# Two bending shapes locate the ring that levels a wafer

**Student:** A wafer of radius $R$ and thickness $t$ rests on a concentric ring of radius $b$. It can bend in infinitely many ways. How can two shapes tell us which ring puts center and edge at the same height?

**Lecturer:** Start with the premises. The wafer is a uniform linear Kirchhoff plate, flat when unloaded and isotropic in its plane, with Young's modulus $E$, Poisson ratio $|\nu|<1$ and rigidity $D=Et^3/[12(1-\nu^2)]$. Its edge is free. The rigid, frictionless ring pushes vertically along its whole circumference. For density $\rho$, the weight per area is $q=\rho gt$. Measure the axisymmetric deflection $w(r)$ downward from the ring, and put

$$s=\frac{r^2}{R^2},\qquad x=\frac{b^2}{R^2},\qquad w=\ell f(s),\qquad \ell=\frac{qR^4}{D}.$$

With primes for $d/ds$, the radial and tangential curvatures are $\kappa_r=2\ell(f'+2sf'')/R^2$ and $\kappa_t=2\ell f'/R^2$. The bending energy per area is

$$\frac D2\left(\kappa_r^2+\kappa_t^2+2\nu\kappa_r\kappa_t\right)=\frac{4D\ell^2}{R^4}\left[(1+\nu)(sf'^2)'+2(sf'')^2\right].$$

Admit shapes of finite energy with $sf'^2\to0$ at the center. Integrate over the area element $\pi R^2ds$ and add gravity. In units of $\pi R^2q\ell$, the total energy is

$$U=4(1+\nu)f'(1)^2+8\int_0^1(sf'')^2ds-\left[\int_0^1f\,ds-f(x)\right].\tag{1}$$

Contact with the ring means $f(x)=0$. Keeping $f(x)$ in the bracket makes $U$ independent of an additive constant in $f$.

**Student:** Which two shapes?

**Lecturer:** Take

$$f=as+c\,(s\ln s-s)+\text{const}.$$

Then $f'(1)=a$ and $sf''=c$.

**Student:** The second has infinite curvature at the center.

**Lecturer:** The divergence is logarithmic, and its energy is finite. Equation (1) becomes

$$U_2=4(1+\nu)a^2+8c^2-a\left(\tfrac12-x\right)-c\left(x-x\ln x-\tfrac34\right),$$

with its minimum at

$$a=\frac{\tfrac12-x}{8(1+\nu)},\qquad c=\frac{x-x\ln x-\tfrac34}{16}.\tag{2}$$

The edge lies below the center by $\ell\Delta$, where

$$\Delta=f(1)-f(0)=a-c=\frac{(3+\nu)(1-x)+(1+\nu)x\ln x-\tfrac14(5+\nu)}{16(1+\nu)}.$$

Center and edge are therefore level when

$$\boxed{\frac{5+\nu}{4}=(3+\nu)(1-x)+(1+\nu)\,x\ln x.}\tag{3}$$

The numerator of $\Delta$ falls from $(7+3\nu)/4$ at $x\to0$ to $-(5+\nu)/4$ at $x=1$, with negative slope $-2+(1+\nu)\ln x$. So there is one root. For $\nu$ = 0.28 it gives $b/R$ = 0.677.

**Student:** The paraboloid $as$ alone would give $x=1/2$. Your second shape moved the root, so a third should move it again.

**Lecturer:** Take any admissible $f$. Define $a=f'(1)$ and $c=\int_0^1sf''ds$, and call the remainder $\eta=f-as-c(s\ln s-s)$. By construction $\eta'(1)=0$ and $\int_0^1s\eta''ds=0$. The cross terms in (1) vanish:

$$U=U_2(a,c)+8\int_0^1(s\eta'')^2ds-\left[\int_0^1\eta\,ds-\eta(x)\right].$$

Thus (2) still gives the best $a$ and $c$. Integration by parts also gives

$$\eta(1)-\eta(0)=\eta'(1)-\int_0^1s\eta''ds=0.$$

The remainder neither changes the two amplitudes nor adds to $\Delta$. Equation (3) is exact for this plate.

**Student:** I would still like to see the full solution agree.

**Lecturer:** Insert Taylor's formula, $f(s)=f(1)-a(1-s)+\int_s^1(u-s)f''(u)\,du$, into the bracket of (1). With $\Theta$ the unit step, the bracket becomes

$$a\left(\tfrac12-x\right)+\int_0^1\left[\tfrac12s^2-(s-x)\Theta(s-x)\right]f''ds.$$

Minimizing over $a$ repeats its value in (2). Minimizing over $f''$ at each point gives $16s^2f''=\tfrac12s^2-(s-x)\Theta(s-x)$. Integrate twice with $f'(1)=a$:

$$f(s)-f(0)=ks+\frac{s^2}{64}-\frac{\Theta(s-x)}{16}\left[(s+x)\ln\frac sx-2(s-x)\right],$$

$$k=a+\frac{x-\ln x-\tfrac32}{16}.$$

At $s=1$ the right side equals $a-c$, as in the model.

**Student:** The wafer on my inspection stage is germanium, 100 mm across. A cubic crystal need not be isotropic.

**Lecturer:** Take it to be cut on (111). Rotating the cubic compliances into that plane gives plane-stress constants that are independent of direction:

$$\frac{1+\nu}{E}=\frac13\left(\frac1{C_{11}-C_{12}}+\frac1{C_{44}}\right),\qquad \frac{1-\nu}{E}=\frac1{6C_{44}}+\frac{2}{3(C_{11}+2C_{12})}.$$

The compiled values $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015) give $E$ = 138 GPa and $\nu$ = 0.250. Equation (3) then gives $x$ = 0.459, or $b$ = 33.9 mm, independent of thickness and density.

For heights, take a model wafer with an assumed thickness of 0.5 mm and an assumed density of 5000 kg/m³, under $g$ = 9.8 m/s². Then $\ell$ = 100 µm. The center's depth below the ring is $\ell[-ax-c(x\ln x-x)]$ with two shapes and $\ell(-kx-x^2/64)$ in the full solution.

| Ring | $b$ (mm) | Edge below center, two shapes (µm) | Edge below center, full (µm) | Center below ring, two shapes (µm) | Center below ring, full (µm) |
|---|---|---|---|---|---|
| $x=1/4$ | 25 | 3.46 | 3.46 | −1.20 | −0.937 |
| Root of (3) | 33.9 | 0 | 0 | 0.148 | 0.233 |
| $x=1/2$ | 35.4 | −0.605 | −0.605 | 0.512 | 0.569 |
| $x=1$ | 50 | −6.57 | −6.57 | 6.57 | 6.57 |

**Student:** The last two columns disagree in the first three rows. And the leveled wafer is not flat.

**Lecturer:** Both follow from the solution. The remainder has equal values at center and edge, but it can take another value at the ring. On the leveling ring, center and edge of the model wafer both hang 0.233 µm below the support. The two shapes give that ring's radius exactly and 64 percent of that sag; the remainder supplies the rest.

The height $-w$ of the model germanium wafer above its support is plotted against $r$, for $t$ = 0.5 mm and the leveling ring at $b$ = 33.9 mm. Each curve crests just inside the ring and comes back at the edge to the height of its center. That common level lies 0.148 µm below the support with two shapes and 0.233 µm below it in the full solution.

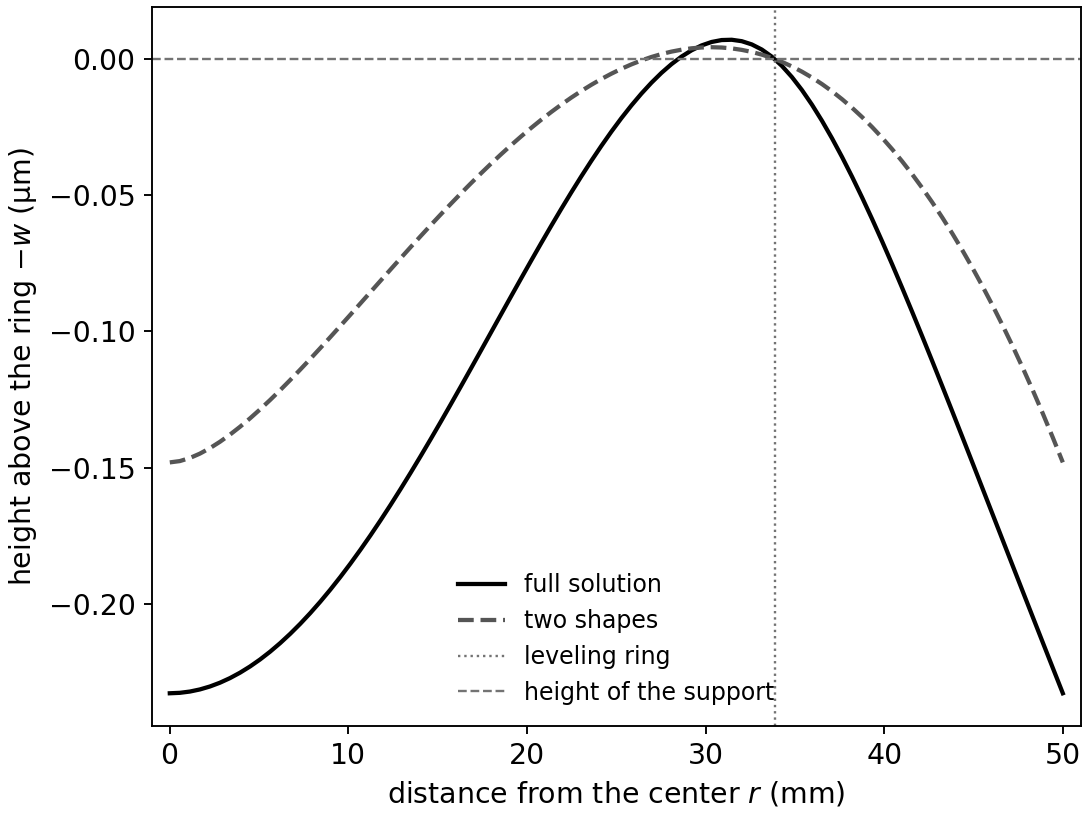

